\section{Effective stress-free temperature of a film cooled through its relaxation range}

\subsection{Model and statement of the result}

A glass frit seal joins two silicon wafers in a furnace. The stack is cooled from the sealing temperature $T_0$ to a final temperature $T_{\mathrm{end}}$ at a constant rate $q>0$, so that $T(t)=T_0-qt$. The temperature is uniform and is measured on the absolute scale. We model the seal as a film much wider than it is thick and consider its interior, away from the edges. The wafers are taken as rigid, so that they impose their own free thermal strain in the plane of the film. They are free to approach each other, so that the normal stress vanishes. The stress in the glass is then equibiaxial, $\sigma_{11}=\sigma_{22}=\sigma$ and $\sigma_{33}=0$. Tension counts as positive, and $\sigma=0$ at $T_0$.

The glass is taken to be a Maxwell body, in which elastic and viscous strain rates add. The elastic strain in the plane is $\sigma/M$, where $M=E/(1-\nu)$ is the biaxial modulus formed from Young's modulus $E$ and Poisson's ratio $\nu$. The viscous flow conserves volume, and its strain rate is the deviatoric stress divided by $2\eta$, with $\eta$ the shear viscosity. The deviatoric stress in the plane is $\sigma-2\sigma/3=\sigma/3$, so the viscous strain rate is $\sigma/(6\eta)$. The two strains together make up the mismatch strain $\Delta\alpha\,(T_0-T)$, where $\Delta\alpha=\alpha_{\mathrm f}-\alpha_{\mathrm s}$ is the linear expansion coefficient of the film minus that of the wafers. Hence
\begin{equation}
\frac{d\sigma}{dt}=M\,\Delta\alpha\,q-\frac{\sigma}{\tau},
\qquad \tau=\frac{6\eta}{M}.
\label{eq:maxwell}
\end{equation}
We take $M$ and $\Delta\alpha$ as constants and give the relaxation time the Arrhenius form
\begin{equation}
\tau(T)=\tau_0\exp\left(\frac{H}{RT}\right),
\label{eq:arrhenius}
\end{equation}
with a constant molar activation enthalpy $H$ and the gas constant $R$. The effective stress-free temperature $T_{\mathrm{sf}}$ is defined through the stress at the moment when $T_{\mathrm{end}}$ is reached:
\begin{equation}
\sigma_{\mathrm{end}}=M\,\Delta\alpha\,(T_{\mathrm{sf}}-T_{\mathrm{end}}).
\label{eq:def}
\end{equation}
It is the temperature from which a purely elastic film would have to be cooled to acquire the same stress.

Near a temperature $T$ the relaxation time changes by a factor $e$ over an interval $RT^2/H$, and during one relaxation time the furnace cools by $q\tau$. We define $T^*$ as the temperature at which these two intervals are equal, and call their common value $w$:
\begin{equation}
q\,\tau(T^*)=\frac{RT^{*2}}{H}\equiv w .
\label{eq:tstar}
\end{equation}
With rising temperature the left side falls from infinity and the right side grows from zero without limit, so there is one root. For $z=H/(RT^*)$ the condition reads $z^2e^z=H/(Rq\tau_0)$. In terms of the principal branch of the Lambert function, defined by $We^W=$ its argument, the root is
\begin{equation}
T^*=\frac{H}{2R\,W\!\left(\tfrac12\sqrt{H/(Rq\tau_0)}\right)} .
\label{eq:lambert}
\end{equation}

We shall use the scaled quantities
\begin{equation}
x=\frac{T-T^*}{w},\qquad
x_0=\frac{T_0-T^*}{w},\qquad
L=\frac{T^*-T_{\mathrm{end}}}{w},\qquad
\epsilon=\frac{w}{T^*}=\frac{RT^*}{H}.
\label{eq:scaled}
\end{equation}
Cooling runs from $x=x_0$ down to $x=-L$. Since $T=T^*(1+\epsilon x)$, the scaled relaxation rate is
\begin{equation}
r(x)\equiv\frac{w}{q\tau}
=\exp\left(\frac{x}{1+\epsilon x}\right)
=\exp\left(x-\frac{\epsilon x^2}{1+\epsilon x}\right)\le e^x .
\label{eq:rate}
\end{equation}
It increases with $x$ and equals one at $x=0$.

The result to be derived is
\begin{equation}
T_{\mathrm{sf}}\simeq T^*-\gamma\,\frac{RT^{*2}}{H}
\qquad\mbox{for } L\gg1 \mbox{ and } x_0\gg1 ,
\label{eq:result}
\end{equation}
where $\gamma=0.577$ is Euler's constant. The two conditions say that cooling ends many intervals $w$ below $T^*$ and starts many intervals above it. Because $T_{\mathrm{end}}>0$ we have $L<1/\epsilon$, so the first condition implies $\epsilon\ll1$. The sign $\simeq$ means that the difference between the two sides, divided by $w$, tends to zero as $L$ and $x_0$ grow.

\subsection{First derivation: superposition of strain increments}

This route follows each increment of mismatch strain separately and adds up what remains of the stresses at the end.

A strain step applied at time $t'$ and then held produces a stress that decays at the instantaneous relative rate $1/\tau$. At a later time $t$ the surviving fraction is $\exp(-\int_{t'}^{t}dt''/\tau)$. Since $dt=-dT/q$, it is convenient to introduce the reduced time
\begin{equation}
\Xi(T)=\frac1q\int_0^T\frac{dT'}{\tau(T')}
=\frac{T}{q\tau_0}\,E_2\!\left(\frac{H}{RT}\right),
\label{eq:xi}
\end{equation}
where $E_2(z)=\int_1^\infty v^{-2}e^{-zv}\,dv$ and the second form follows from the substitution $T'=T/v$. The quantity $\Xi(T)$ counts the relaxation times that would elapse if cooling went on from $T$ to absolute zero. Write $a=\Xi(T_{\mathrm{end}})$ and $b=\Xi(T_0)$.

Cooling through an interval $dT$ at the temperature $T$ adds a stress $M\Delta\alpha\,dT$, of which the fraction $e^{-[\Xi(T)-a]}$ survives to the end. The response is linear, so Boltzmann's superposition principle applies. Summing the increments and comparing with Eq.~\eqref{eq:def} gives
\begin{equation}
T_{\mathrm{sf}}=T_{\mathrm{end}}+\int_{T_{\mathrm{end}}}^{T_0}e^{-[\Xi(T)-a]}\,dT .
\label{eq:hered}
\end{equation}

\paragraph{Removing the end points.}
We compare Eq.~\eqref{eq:hered} with the value for an unlimited cooling range,
\begin{equation}
T_\infty=\int_0^\infty e^{-\Xi(T)}\,dT .
\label{eq:tinf}
\end{equation}
Splitting this integral at $T_{\mathrm{end}}$ and $T_0$ and subtracting, we find
\begin{equation}
T_{\mathrm{sf}}-T_\infty
=\int_0^{T_{\mathrm{end}}}\!\left(1-e^{-\Xi}\right)dT
+\left(1-e^{-a}\right)(T_{\mathrm{sf}}-T_{\mathrm{end}})
-\int_{T_0}^\infty e^{-\Xi}\,dT .
\label{eq:split}
\end{equation}
In scaled form $\Xi=\int_{-1/\epsilon}^{x}r\,dx'$, and Eq.~\eqref{eq:rate} gives $\Xi\le e^x$. Together with $1-e^{-\Xi}\le\Xi$, this bounds the first term by $we^{-L}$ and the second by $(T_{\mathrm{sf}}-T_{\mathrm{end}})e^{-L}$. Above $T^*$ we have $r>1$. It follows that $b>x_0$ and that $\Xi\ge b+(T-T_0)/w$ for $T\ge T_0$, so the last integral is at most $we^{-b}$. All three terms are non-negative before their signs are attached, and therefore
\begin{equation}
-w\,e^{-b}\le T_{\mathrm{sf}}-T_\infty\le\left(w+T_{\mathrm{sf}}-T_{\mathrm{end}}\right)e^{-L}.
\label{eq:bounds}
\end{equation}
In units of $w$ the lower bound vanishes as $x_0$ grows. The upper bound is of order $Le^{-L}$ and vanishes as $L$ grows. It remains to evaluate $T_\infty$.

\paragraph{The stress-free temperature as a mean.}
The function $\Xi(T)$ increases from zero to infinity and has an inverse $T(\Xi)$. We integrate Eq.~\eqref{eq:tinf} by parts. The boundary term $Te^{-\Xi}$ vanishes at both limits, because $\Xi$ grows at least linearly at high temperature, and we obtain
\begin{equation}
T_\infty=\int_0^\infty T(\Xi)\,e^{-\Xi}\,d\Xi
=T^*+w\int_0^\infty x(\Xi)\,e^{-\Xi}\,d\Xi .
\label{eq:mean}
\end{equation}
The weight $e^{-\Xi}$ integrates to one. Thus $T_\infty$ is a mean temperature, with most of the weight where about one relaxation time remains to elapse.

To find $x(\Xi)$ we expand the rate at fixed $x$ as $r=e^x[1-\epsilon x^2+O(\epsilon^2)]$ and integrate. Moving the lower limit from $-1/\epsilon$ to $-\infty$ changes each term by an amount exponentially small in $1/\epsilon$. Hence
\begin{equation}
\Xi=e^x\left[1-\epsilon\,(x^2-2x+2)+O(\epsilon^2)\right].
\label{eq:xiexp}
\end{equation}
Taking the logarithm, putting $y=\ln\Xi$ and solving for $x$ by one iteration gives
\begin{equation}
x=y+\epsilon\,(y^2-2y+2)+O(\epsilon^2).
\label{eq:invert}
\end{equation}
In the variable $y$ the weight is $\exp(y-e^y)\,dy$. It falls exponentially toward negative $y$ and faster toward positive $y$, so every power of $y$ has a finite mean, and we average the expansion term by term. The means follow from Euler's integral $\int_0^\infty\Xi^pe^{-\Xi}d\Xi=\Gamma(1+p)$ by differentiation with respect to $p$ at $p=0$:
\begin{equation}
\overline{y}=\Gamma'(1)=-\gamma,\qquad
\overline{y^2}=\Gamma''(1)=\gamma^2+\frac{\pi^2}{6}.
\label{eq:moments}
\end{equation}
Inserting Eqs.~\eqref{eq:invert} and \eqref{eq:moments} in Eq.~\eqref{eq:mean} yields
\begin{equation}
T_\infty=T^*-\gamma w+c\,\epsilon w+O(\epsilon^2w),
\qquad c=\gamma^2+2\gamma+2+\frac{\pi^2}{6}=5.13.
\label{eq:next}
\end{equation}
For $\epsilon\to0$, Eqs.~\eqref{eq:bounds} and \eqref{eq:next} give the result \eqref{eq:result}. When $Le^{-L}$ and $e^{-b}$ are small compared with $\epsilon$, the bounds \eqref{eq:bounds} are small compared with $\epsilon w$, and the leading correction to that result is $c\epsilon w$. This term comes from the curvature of $\ln\tau$ as a function of $T$ and raises the stress-free temperature.

\subsection{Second derivation: series solution of the rate equation}

This route follows the total stress. We solve the differential equation in a window around $T^*$ by a series, and fix the constant of integration from the hot side of the window. Nothing from the first derivation is used.

With $\sigma=M\Delta\alpha\,w\,s(x)$ and $dx/dt=-q/w$, Eq.~\eqref{eq:maxwell} becomes
\begin{equation}
\frac{ds}{dx}=-1+r(x)\,s,\qquad s(x_0)=0 .
\label{eq:ode}
\end{equation}
By Eq.~\eqref{eq:def}, $T_{\mathrm{sf}}=T_{\mathrm{end}}+w\,s(-L)$.

The solution stays in the range $0\le s\le1/r$. It cannot cross $s=0$, because there cooling raises it. It cannot cross the curve $s=1/r$, because there it is stationary while the curve rises on cooling. Consequently $-1\le ds/dx\le0$: the scaled stress grows on cooling, by at most one unit per unit of $x$.

\paragraph{The window.}
Choose the window $-\ell\le x\le\ell$, with $\ell$ the smallest of $L$, $x_0$ and $\epsilon^{-1/3}$. Under the conditions of Eq.~\eqref{eq:result}, $\ell$ tends to infinity while
\begin{equation}
\delta=\frac{\epsilon\ell^2}{1-\epsilon\ell}
\label{eq:delta}
\end{equation}
tends to zero. Inside the window, Eq.~\eqref{eq:rate} gives $e^{x-\delta}\le r\le e^x$. The film enters the window with some stress $s_1=s(\ell)$, and $0\le s_1\le1/r(\ell)<1$. We first solve the equation with $r=e^x$ and then account for $\delta$.

In the variable $u=e^x$ the equation reads
\begin{equation}
u\,\frac{ds}{du}-u\,s=-1 .
\label{eq:odeu}
\end{equation}
The cold limit is the singular point $u=0$, where the source term forces a logarithm. We therefore try a series of Frobenius type,
\begin{equation}
s=\sum_{n=0}^\infty\left(A_n+B_n\ln u\right)u^n .
\label{eq:ansatz}
\end{equation}
The terms of order $u^0$ give $B_0=-1$ and leave $A_0$ free; we write $A_0=-C$. For $n\ge1$ the coefficients of $u^n\ln u$ and of $u^n$ give
\begin{equation}
nB_n=B_{n-1},\qquad nA_n+B_n=A_{n-1}.
\label{eq:recur}
\end{equation}
The first relation is solved by $B_n=-1/n!$. The second then becomes $n!\,A_n=(n-1)!\,A_{n-1}+1/n$, so that $n!\,A_n=h_n-C$. Here $h_n=1+\frac12+\dots+\frac1n$ is the harmonic number, with $h_0=0$. The general solution of Eq.~\eqref{eq:odeu} is therefore
\begin{equation}
s(u)=\sum_{n=0}^\infty\frac{u^n}{n!}\left(h_n-C-\ln u\right),
\label{eq:series}
\end{equation}
and the series converges for every $u>0$ because $h_n\le n$.

\paragraph{The cold side.}
At the cold edge of the window $u=e^{-\ell}$ is small, and the term $n=0$ gives $s(-\ell)=\ell-C+O(\ell e^{-\ell})$. Below the window we return to Eq.~\eqref{eq:ode} with the full Arrhenius rate and integrate it:
\begin{equation}
s(-L)=s(-\ell)+(L-\ell)-\int_{-L}^{-\ell}r\,s\,dx .
\label{eq:cold}
\end{equation}
In this range $r\le e^x$ and $s\le s(-\ell)+(-\ell-x)$, so the last integral is at most $e^{-\ell}[s(-\ell)+1]$. Thus $s(-L)=L-C+O(\ell e^{-\ell})$, which means
\begin{equation}
T_{\mathrm{sf}}=T^*-Cw+O(w\,\ell e^{-\ell}).
\label{eq:coldline}
\end{equation}
Below the window the stress follows an elastic line, and the constant $C$ fixes the temperature at which that line extrapolates to zero.

\paragraph{The hot side.}
At the hot edge $u=u_1=e^\ell$ is large and $s=s_1$. We multiply Eq.~\eqref{eq:series} by $e^{-u_1}$ and denote by angle brackets an average over $n$ with the Poisson weights $e^{-u_1}u_1^n/n!$, which sum to one. Solving for the constant gives
\begin{equation}
C=\langle h_n\rangle-\ln u_1-s_1e^{-u_1}.
\label{eq:C}
\end{equation}
Euler's constant is defined as the limit of $h_n-\ln n$. We may therefore write $h_n=\ln(n+1)+\gamma+\rho_n$, where the sequence $\rho_n$ is bounded and tends to zero. Then
\begin{equation}
C=\gamma+\left\langle\ln\frac{n+1}{u_1}\right\rangle+\langle\rho_n\rangle-s_1e^{-u_1}.
\label{eq:Csplit}
\end{equation}
Each of the last three terms vanishes as $u_1\to\infty$. For the first, the exponential series gives $\langle n+1\rangle=u_1+1$ and $\langle u_1/(n+1)\rangle=1-e^{-u_1}$. The inequality $1-1/v\le\ln v\le v-1$, applied to $v=(n+1)/u_1$ and averaged, then gives
\begin{equation}
e^{-u_1}\le\left\langle\ln\frac{n+1}{u_1}\right\rangle\le\frac1{u_1}.
\label{eq:squeeze}
\end{equation}
For the second, $|\rho_n|$ is below any chosen tolerance for all $n$ beyond some fixed index, and the total Poisson weight of the indices up to that one tends to zero. The third vanishes because $s_1<1$. Hence $C\to\gamma$.

\paragraph{The true rate in the window.}
Consider two solutions of Eq.~\eqref{eq:ode} that enter the window with the same stress but have different rates. Their difference obeys a linear equation whose source, the difference of the rates times $s$, has a fixed sign. The solution with the larger rate therefore has the smaller stress throughout. The true solution thus lies between those for the rates $e^x$ and $e^{x-\delta}$. The second of these is the problem just solved with $x$ replaced by $x-\delta$, and its stress-free temperature is higher by $w\delta$ in the limit. Since $\delta\to0$, Eq.~\eqref{eq:coldline} with $C\to\gamma$ gives $T_{\mathrm{sf}}\simeq T^*-\gamma w$, which is Eq.~\eqref{eq:result}.

\subsection{What each route assumes}

\paragraph{Premises common to both.}
Both routes use rigid wafers, a uniform temperature and an equibiaxial stress in the interior of the seal. Both take the flow to be linear in the stress, take $M$ and $\Delta\alpha$ to be constant, and take $\tau$ to be fixed by the present temperature, with no dependence on thermal history. Both need $L\gg1$ and $x_0\gg1$. The time $\tau$ is that of biaxial relaxation, $6\eta/M$, and it is this time that enters Eq.~\eqref{eq:tstar}. The mismatch $\Delta\alpha$ drops out of Eqs.~\eqref{eq:hered} and \eqref{eq:ode}, so it sets the sign and size of the stress and has no effect on $T_{\mathrm{sf}}$.

\paragraph{The first route.}
This route superposes the stress increments by the linearity of the response, and it assumes in addition that the surviving fraction of each increment is a function of the elapsed reduced time. It uses the Arrhenius law and the constant cooling rate over the whole range, through Eq.~\eqref{eq:xi}, and it treats the expansion in $\epsilon$ as an asymptotic series. In return it supplies the bounds \eqref{eq:bounds} and the correction in Eq.~\eqref{eq:next}. Euler's constant enters as minus the mean logarithm of the reduced time.

The route does not require a first-order equation for the stress. Let the surviving fraction after a reduced time $\xi$ be a finite sum $\sum_kg_ke^{-\xi/\lambda_k}$, with fixed positive $\lambda_k$ and positive weights $g_k$ that sum to one, and let every mode meet the two conditions on the cooling range. The weight in Eq.~\eqref{eq:mean} becomes $\sum_k(g_k/\lambda_k)e^{-\Xi/\lambda_k}$. Mode $k$ has the mean $\ln\lambda_k-\gamma$ for $\ln\Xi$, so to leading order in $\epsilon$
\begin{equation}
T_{\mathrm{sf}}\simeq T^*-\gamma w+w\sum_kg_k\ln\lambda_k .
\label{eq:modes}
\end{equation}
Equation~\eqref{eq:result} therefore carries over to such a spectrum if $\tau$ is chosen as the weighted geometric mean of the relaxation times $\lambda_k\tau$, for which the sum vanishes.

\paragraph{The second route.}
The series solution requires a single relaxation time, so that the present stress determines its own further evolution through Eq.~\eqref{eq:ode}. Euler's constant enters as the limit of $h_n-\ln n$, and it is selected by the requirement that the stress be bounded on the hot side. The stress $s_1$ with which the film enters the window affects $C$ through the term $s_1e^{-u_1}$, so any bounded value gives the same limit.

The route asks less of the temperature dependence. It uses three properties of the rate: $r$ increases with $x$ above the window, $\ln r$ stays within a small $\delta$ of $x$ inside the window, and $r\le e^x$ below it. Moreover, $q$ and $\tau$ enter Eq.~\eqref{eq:ode} through their product. Any relaxation law and furnace schedule for which $r=w/(q\tau)$ has these three properties therefore give $T_{\mathrm{sf}}\simeq T^*-\gamma w$, with $T^*$ and $w$ determined by
\begin{equation}
\frac1w=-\left.\frac{d\ln(q\tau)}{dT}\right|_{T^*},\qquad (q\tau)_{T^*}=w .
\label{eq:general}
\end{equation}
For constant $q$ and the Arrhenius law this is Eq.~\eqref{eq:tstar}. Inside the window the departure of $\ln r$ from $x$ is bounded by $\delta$ and is not evaluated, so this route gives the limit without the coefficient $c$.

\paragraph{The premises in numbers.}
Consider a model frit with the assumed parameters $M=70$~GPa, $\alpha_{\mathrm f}=7$~ppm/K and $H=300$~kJ/mol, and with $\tau_0$ fixed by an assumed relaxation time of 50~s at 600~K. For silicon we take the compiled value $\alpha_{\mathrm s}=2.6$~ppm/K at 293~K (Kaye and Laby Online, NPL) and assume it to hold over the whole range. The stack is cooled from 700~K to 300~K. The following results are those of this model. The table compares Eq.~\eqref{eq:result}, the corrected form \eqref{eq:next} and a numerical quadrature of Eq.~\eqref{eq:hered}; the stress is that from Eqs.~\eqref{eq:def} and \eqref{eq:result}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$q$ & $T^*$ & $w$ & \multicolumn{3}{c}{$T_{\mathrm{sf}}$ (K)} & $\sigma_{\mathrm{end}}$ \\
(K/s) & (K) & (K) & Eq.~\eqref{eq:result} & Eq.~\eqref{eq:next} & Eq.~\eqref{eq:hered} & (MPa) \\
\hline
0.01 & 572.4 & 9.08 & 567.2 & 567.9 & 567.8 & 82.3 \\
0.1 & 593.4 & 9.76 & 587.8 & 588.6 & 588.5 & 88.6 \\
1 & 616.0 & 10.52 & 609.9 & 610.8 & 610.7 & 95.4 \\
\hline
\end{tabular}
\end{center}

At $q=0.1$~K/s the scaled quantities are $L=30.1$, $x_0=10.9$ and $\epsilon=0.0164$, and both bounds in Eq.~\eqref{eq:bounds} are smaller in magnitude than a microkelvin. The shift $\gamma w$ is 5.63~K. The quadrature lies 0.75~K above Eq.~\eqref{eq:result}, compared with the predicted correction $c\epsilon w=0.82$~K. Equation~\eqref{eq:result} thus underestimates the final tensile stress by 0.26 percent.

Compared with a purely elastic film cooled from $T^*-\gamma w$, the relaxing film builds up its stress gradually, over a few intervals $w$ around $T^*$. The figure shows both stresses against the temperature for the model frit at $q=0.1$~K/s, the relaxing one from the series \eqref{eq:series} with $C=\gamma$, that is, for the rate $r=e^x$. Well above $T^*=593.4$~K little stress survives, while on the cold side the curve joins the elastic line, which extrapolates to zero at $T^*-\gamma w=587.8$~K.

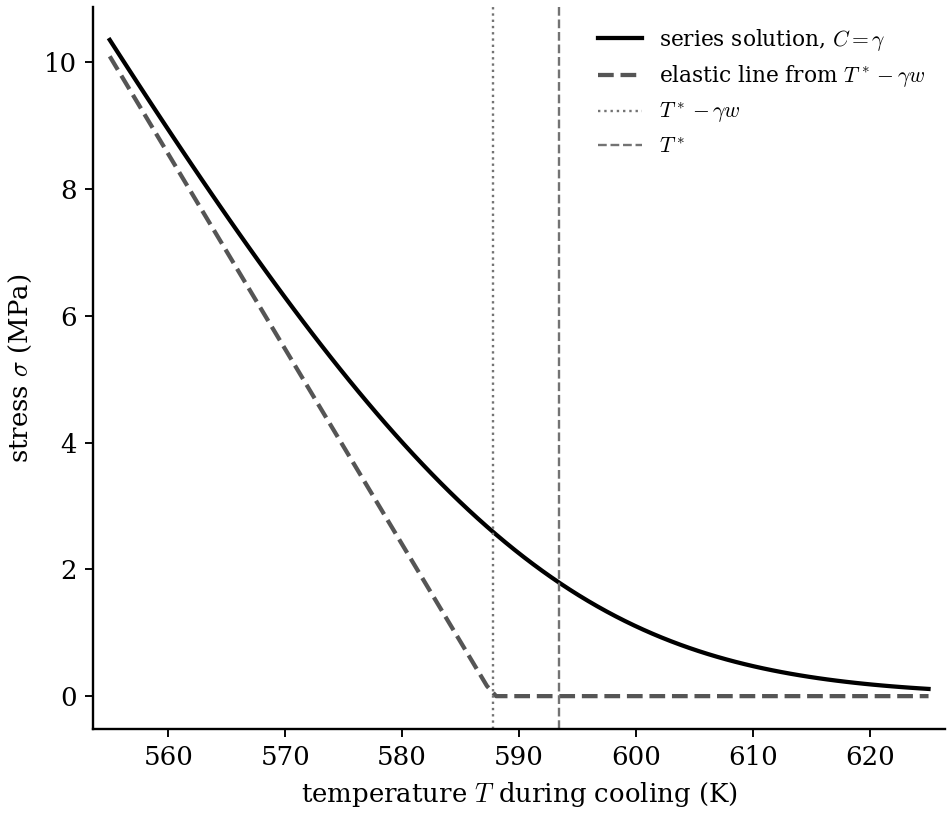

Logarithmic differentiation of Eq.~\eqref{eq:tstar} gives the dependence on the cooling rate,
\begin{equation}
\frac{dT^*}{d\ln q}=\frac{w}{1+2\epsilon}.
\label{eq:slope}
\end{equation}
To leading order in $\epsilon$, cooling ten times more slowly therefore lowers $T_{\mathrm{sf}}$ by $w\ln10$ and the stress by $M\Delta\alpha\,w\ln10$. In the table, the step from 0.1~K/s to 0.01~K/s lowers $T_{\mathrm{sf}}$ by 20.6~K and the stress in the model seal by 6.3~MPa.